# Reading Ham reduction factors from radial distributions

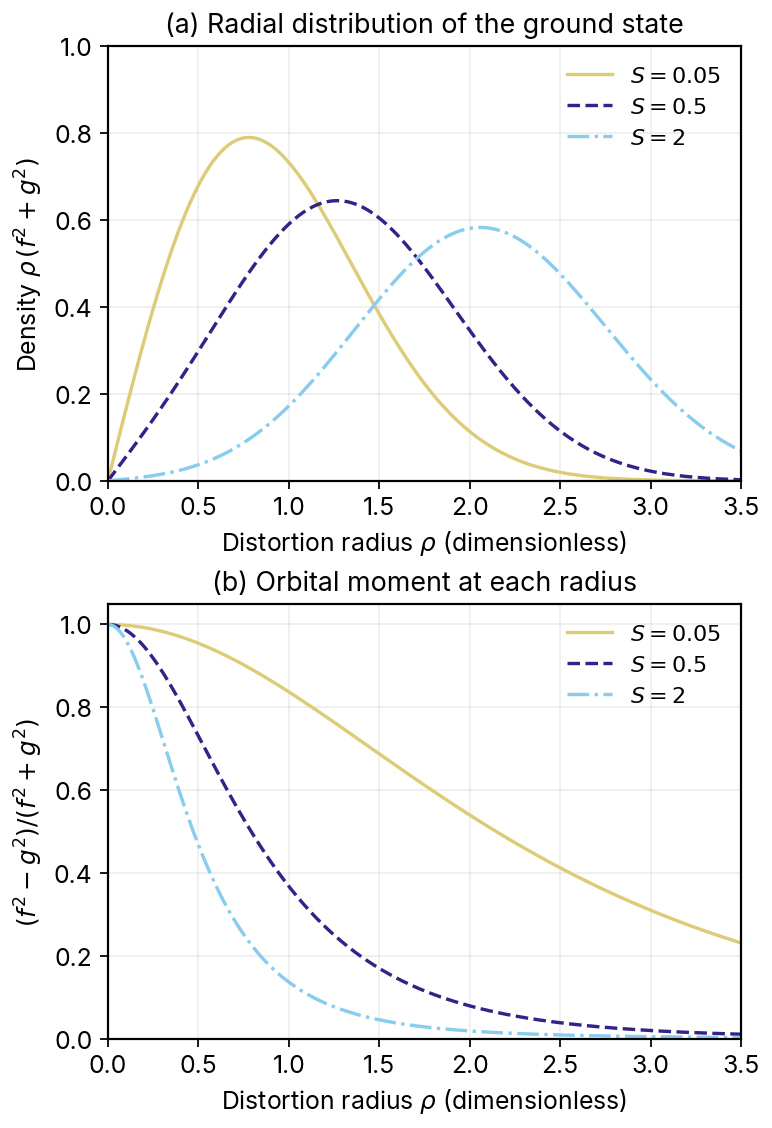

The figure shows one member of the ground doublet of a linear E⊗e Jahn–Teller model with a single vibrational mode, solved numerically. $S$ is the relaxation energy in units of the vibrational quantum. The state has two parts: $f(\rho)$ multiplies the orbital with moment $+1$, and $g(\rho)$ multiplies the orbital with moment $-1$, together with one unit of vibrational rotation.

**1. Treat panel (a) as a weight and panel (b) as the quantity to average.**
Each curve in (a) encloses unit area and already contains the factor $\rho$ from the area element. Multiplying the two panels at the same radius leaves $\rho(f^2-g^2)$. The area under that product is $p$, the factor by which vibrations reduce the orbital moment, and with it the first-order spin-orbit splitting.

**2. Do the average by eye.**
Take the dashed curves, $S=0.5$. At each vertical grid line from $\rho=0.5$ to $3.0$, read both panels and multiply. At $\rho=1$, for example, $0.59\times0.37\approx0.22$. The six products add up to about 0.57. With a grid spacing of 0.5,

$$p\approx0.5\times0.57\approx0.29,$$

close to the 0.297 from full diagonalization.

**3. Relabel panel (b) to get the strain response.**
A transverse strain connects the two partners of the doublet. Their $g$ parts rotate in opposite senses, so their overlap vanishes on integrating over the angle. Only the weight of $f$ survives, and this weight is the strain reduction factor $q$.

If a curve in (b) has height $m$, the share of $f$ at that radius is $(1+m)/2$. So keep the curves and renumber the axis: 0 becomes ½, and 1 stays 1. Averaging respects this linear relabelling, hence

$$q=\frac{1+p}{2}.$$

The estimate above gives $q\approx0.645$. The picture also shows why strong coupling can quench the moment yet leave half the strain response: the floor of panel (b) means equal shares of $f$ and $g$, and an equal share still leaves ½.

**4. Ask which radii supply the moment.**
Follow the dash-dotted curves, $S=2$, and compare $\rho=1$ with $\rho=2$. Panel (a) favours the outer radius by more than three to one. Panel (b) favours the inner one by about seven to one. The product is therefore about twice as large at $\rho=1$, far inside the density maximum.

Most of the remaining moment thus comes from the inner flank of the distribution. Reading panel (b) only at the most probable radius gives about 0.02, roughly half the full value, $p=0.040$. Such a shortcut is reliable when the curve in (b) changes little across the width of the distribution in (a). Here it falls steeply across that width, so the average needs the whole product.